Oxygen leak tolerance of selective oxidation

STATEMENT

A hydrogen–steam mixture has the molar ratio R = H₂O/H₂. A leak adds e moles of O₂ per mole of H₂ supplied, and all of this oxygen burns to water. The ratio that reaches the wafers is then

R′ = (R + 2e)/(1 − 2e), for 0 ≤ e < 1/2.

Let Rc be the ratio at which a metal and its oxide are in equilibrium at the furnace temperature, and let R < Rc. The metal remains the stable phase if and only if

e < E, with E = (Rc − R)/(2(1 + Rc)).

At e = E metal and oxide coexist. The bound E is smaller than 1/2, because Rc − R < 1 + Rc.

The smallest model with this threshold has a gas of two kinds of molecule and one metal cell with two levels, reduced and oxidised. Its oxidised fraction is

θ = (R + 2e)/(R + 2e + Rc(1 − 2e)),

and θ = 1/2 falls at e = E.

PREMISES AND CONVENTIONS

1. The gases are ideal, so molar ratios equal ratios of partial pressures. An inert component of the leak or of the carrier gas cancels from the ratio.

2. The leaked oxygen reacts by 2 H₂ + O₂ → 2 H₂O before it reaches the wafers. No free O₂ is left, and no other reaction consumes hydrogen or water.

3. The gas is a reservoir: oxygen exchanged with the wafers leaves its composition unchanged.

4. D is the free energy released per oxygen atom when the metal takes oxygen from water, with H₂O and H₂ at equal partial pressures. A positive D favours the oxide at r = 1, where r denotes the ratio H₂O/H₂ at the metal.

5. "Reduced" refers to equilibrium with the gas. For the two-level cell it means that the reduced level is the more probable one.

6. Silicon has its own threshold Rs, and Rs < R. Selective oxidation requires Rs < r < Rc.

THE SMALLEST MODEL

The gas. Take R = 1/5. With whole molecules, this ratio requires five H₂ for each H₂O. The smallest portion of gas is therefore

5 H₂ + 1 H₂O.

One O₂ molecule converts two H₂ into two H₂O and leaves

3 H₂ + 3 H₂O.

Here e = 1/5 and the new ratio is 3/3 = 1. The general formula gives (1/5 + 2/5)/(1 − 2/5) = 1 as well. The reservoir is made of many such portions, each with its one O₂, mixed together, so that its ratio is the ratio of one portion.

A larger portion dilutes the leak. With n units of 5 H₂ + 1 H₂O and one O₂ molecule,

5n H₂ + n H₂O + O₂ → (5n − 2) H₂ + (n + 2) H₂O,

so that e = 1/(5n) and r = (n + 2)/(5n − 2).

The metal. One cell either is empty or holds one oxygen atom. The exchange is

M + H₂O → MO + H₂.

For ideal gases each chemical potential contains kB T times the logarithm of the partial pressure. The free energy change of the exchange is therefore

ΔG = −D − kB T ln r.

The odds of the oxidised level against the reduced level are

exp(−ΔG/(kB T)) = r exp(D/(kB T)) = r/Rc, with Rc = exp(−D/(kB T)).

Normalising the two weights 1 and r/Rc gives the closed form

θ = r/(r + Rc).

The reduced level is the more probable one exactly when r < Rc. Inserting r = (R + 2e)/(1 − 2e) gives the expression for θ in the statement.

THE MODEL WITH NUMBERS

A batch furnace runs at 850 °C, which is T = 1123.15 K, with R = 0.2. The cell M stands for the metal of a tungsten word line. Its exchange free energy is an assumed parameter, D = 0.09 eV per oxygen atom. The threshold and the tolerance below are therefore results of the model and not properties of tungsten.

The thermal energy is kB T = 0.0968 eV, and the threshold is

Rc = exp(−D/(kB T)) = 0.395.

The leak tolerance is

E = (Rc − R)/(2(1 + Rc)) = 0.0698 mol O₂ per mol H₂.

Three portions, each with one O₂ molecule, lie on both sides of this threshold:

n = 1: 5 H₂ + 1 H₂O becomes 3 H₂ + 3 H₂O.
e = 1/5, r = 1, θ = 0.717. The oxidised level prevails.

n = 2: 10 H₂ + 2 H₂O becomes 8 H₂ + 4 H₂O.
e = 1/10, r = 1/2, θ = 0.559. The oxidised level prevails.

n = 3: 15 H₂ + 3 H₂O becomes 13 H₂ + 5 H₂O.
e = 1/15, r = 5/13 = 0.385, θ = 0.494. The reduced level prevails.

The smallest tolerant portion also follows in closed form. The condition (n + 2)/(5n − 2) < Rc rearranges, for 5Rc > 1, to

n > 2(1 + Rc)/(5Rc − 1) = 2.87.

The smallest whole number that satisfies it is 3. Because R = 1/5, the right-hand side equals 1/(5E), so counting molecules and applying e < E give the same decision for every n.

PROOF OF THE GENERAL STATEMENT

Start with 1 mole of H₂ and R moles of H₂O, and add e moles of O₂. Let h and w be the amounts of H₂ and H₂O after complete burning. Conservation of hydrogen atoms and of oxygen atoms requires

2h + 2w = 2 + 2R,
w = R + 2e.

The solution is w = R + 2e and h = 1 − 2e. Hydrogen is left over when e < 1/2, and the quotient w/h is R′.

The effect of the leak is monotonic:

dR′/de = 2(1 + R)/(1 − 2e)² > 0.

The ratio thus crosses Rc once. Since 1 − 2e is positive, R′ < Rc is equivalent to

R + 2e < Rc − 2e Rc,
2e(1 + Rc) < Rc − R,
e < (Rc − R)/(2(1 + Rc)).

Every step can be reversed, which proves both directions of the statement.

It remains to identify Rc for a bulk metal. Let the oxide be MOz, with both solids pure and D defined per oxygen atom. The reaction

M + z H₂O → MOz + z H₂

has the free energy change −z(D + kB T ln r) per formula unit. It vanishes at r = exp(−D/(kB T)), whatever the value of z. Below this ratio the change is positive and the metal is stable against this oxide. If several oxides can form, Rc is the smallest of their thresholds, because the metal has to be stable against each of them.

THE SAME PROOF BY COUNTING OXYGEN CARRIERS

Regard each H₂ as an empty carrier and each H₂O as a carrier loaded with one oxygen atom. Burning loads carriers but conserves their number, 1 + R per mole of H₂ supplied. The loaded fraction

x = R/(1 + R)

therefore rises linearly with the leak:

x′ = x + 2e/(1 + R).

The threshold in this variable is xc = Rc/(1 + Rc). The condition x′ < xc gives

e < (1 + R)(xc − x)/2 = (Rc − R)/(2(1 + Rc)).

The factor 2 in the denominator counts the oxygen atoms in O₂. The factor 1 + Rc arises because each atom that adds a water molecule also removes a hydrogen molecule.

COMPARISON OF THE CELL WITH A BULK METAL

The two-level cell and the bulk metal have the same threshold but differ in the sharpness of the change. To connect them, let one cell hold either no oxygen atom or m oxygen atoms together, and let the full cell release mD. The odds become (r/Rc)^m, and

θm = 1/(1 + (Rc/r)^m).

For every m, θm = 1/2 at r = Rc. As m grows without limit, θm tends to 0 for r < Rc and to 1 for r > Rc. This step is the phase rule used for the bulk metal.

For an assumed cell of m = 200 oxygen atoms, the portion with n = 3 gives an oxidised fraction θm = 0.00592. The portion with n = 2 gives a reduced fraction 1 − θm = 2.73 × 10⁻²¹. The single-atom cell gave 0.494 and 0.441 for the same two quantities. The decision is unchanged, and the larger cell makes it sharper.

How does the size of the cell change its response to a growing leak? The plot shows θm against e for m = 1, 10 and 200, with R = 0.2, D = 0.09 eV and the furnace at 850 °C. All three curves cross at e = E, where θm = 1/2, and the gradual rise of the single-atom cell becomes nearly a step for the largest cell.

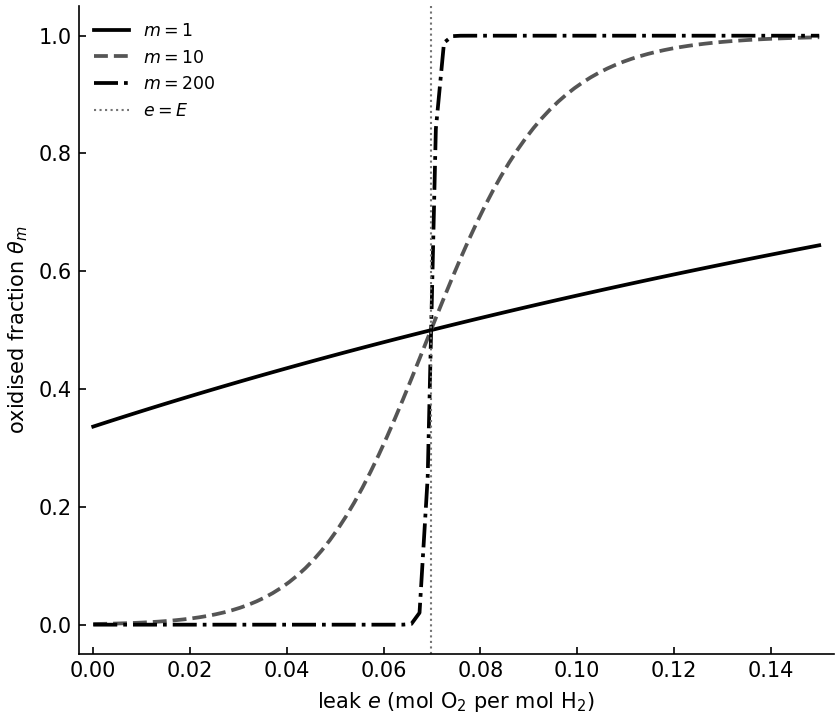

CONSEQUENCES

Consumed hydrogen matters. If the loss of H₂ is ignored, the ratio appears to be R + 2e, and the tolerance appears to be (Rc − R)/2 = 0.0973. This exceeds E by the factor 1 + Rc = 1.39. At that leak the actual ratio is

R′ = Rc/(1 − Rc + R) = 0.490,

which lies above Rc = 0.395, so the metal oxidises.

The leak threatens the metal side of the window. Since R′ increases with e, the condition Rs < R implies Rs < R′. Silicon therefore continues to favour its oxide, and the upper limit Rc sets the tolerance.

Sensitivity to the free energy. Differentiation at fixed T and R gives

dE/dD = −(1 + R)Rc/(2 kB T (1 + Rc)²).

A metal that binds oxygen more strongly tolerates a smaller leak. Raising the assumed D by 10 meV lowers E from 0.0698 to 0.0575. The tolerance vanishes at Rc = R, that is, at D = −kB T ln R = 0.156 eV.

Flow form. In steady flow, amounts per unit time replace amounts. For a hydrogen flow of 100 cm³/s, with all flows referred to the same pressure and temperature, the limiting O₂ flow is 6.98 cm³/s. If the leaked gas has an assumed O₂ mole fraction of 0.21 and is otherwise inert, the limiting total leak is 33.2 cm³/s.

Compensation. A known leak e can be offset so that the ratio returns to R. One way is to lower the steam supply by s moles per mole of H₂:

(R + 2e − s)/(1 − 2e) = R, hence s = 2e(1 + R).

This requires s ≤ R. The other way is to add a further a moles of H₂:

(R + 2e)/(1 + a − 2e) = R, hence a = 2e(1 + R)/R.

The required hydrogen addition is 1/R times the required steam reduction. For a leak of e = 0.05, the uncorrected ratio is 0.333. The correction is s = 0.120 or a = 0.600.

WORKED PROBLEM: A MOIST LEAK

Problem. Each mole of leaked O₂ brings v moles of water vapour with it. Find the new tolerance, and evaluate it for an assumed v = 0.1.

Solution. After burning, the gas contains R + 2e + ve moles of H₂O and 1 − 2e moles of H₂. The condition

(R + 2e + ve)/(1 − 2e) < Rc

gives

e < (Rc − R)/(2 + 2Rc + v).

For v = 0 this is the bound E. With the assumed v it is 0.0674, compared with 0.0698 for the dry leak. The moisture enters the denominator as v, whereas the oxygen contributes 2(1 + Rc): leaked water adds to the steam without consuming hydrogen.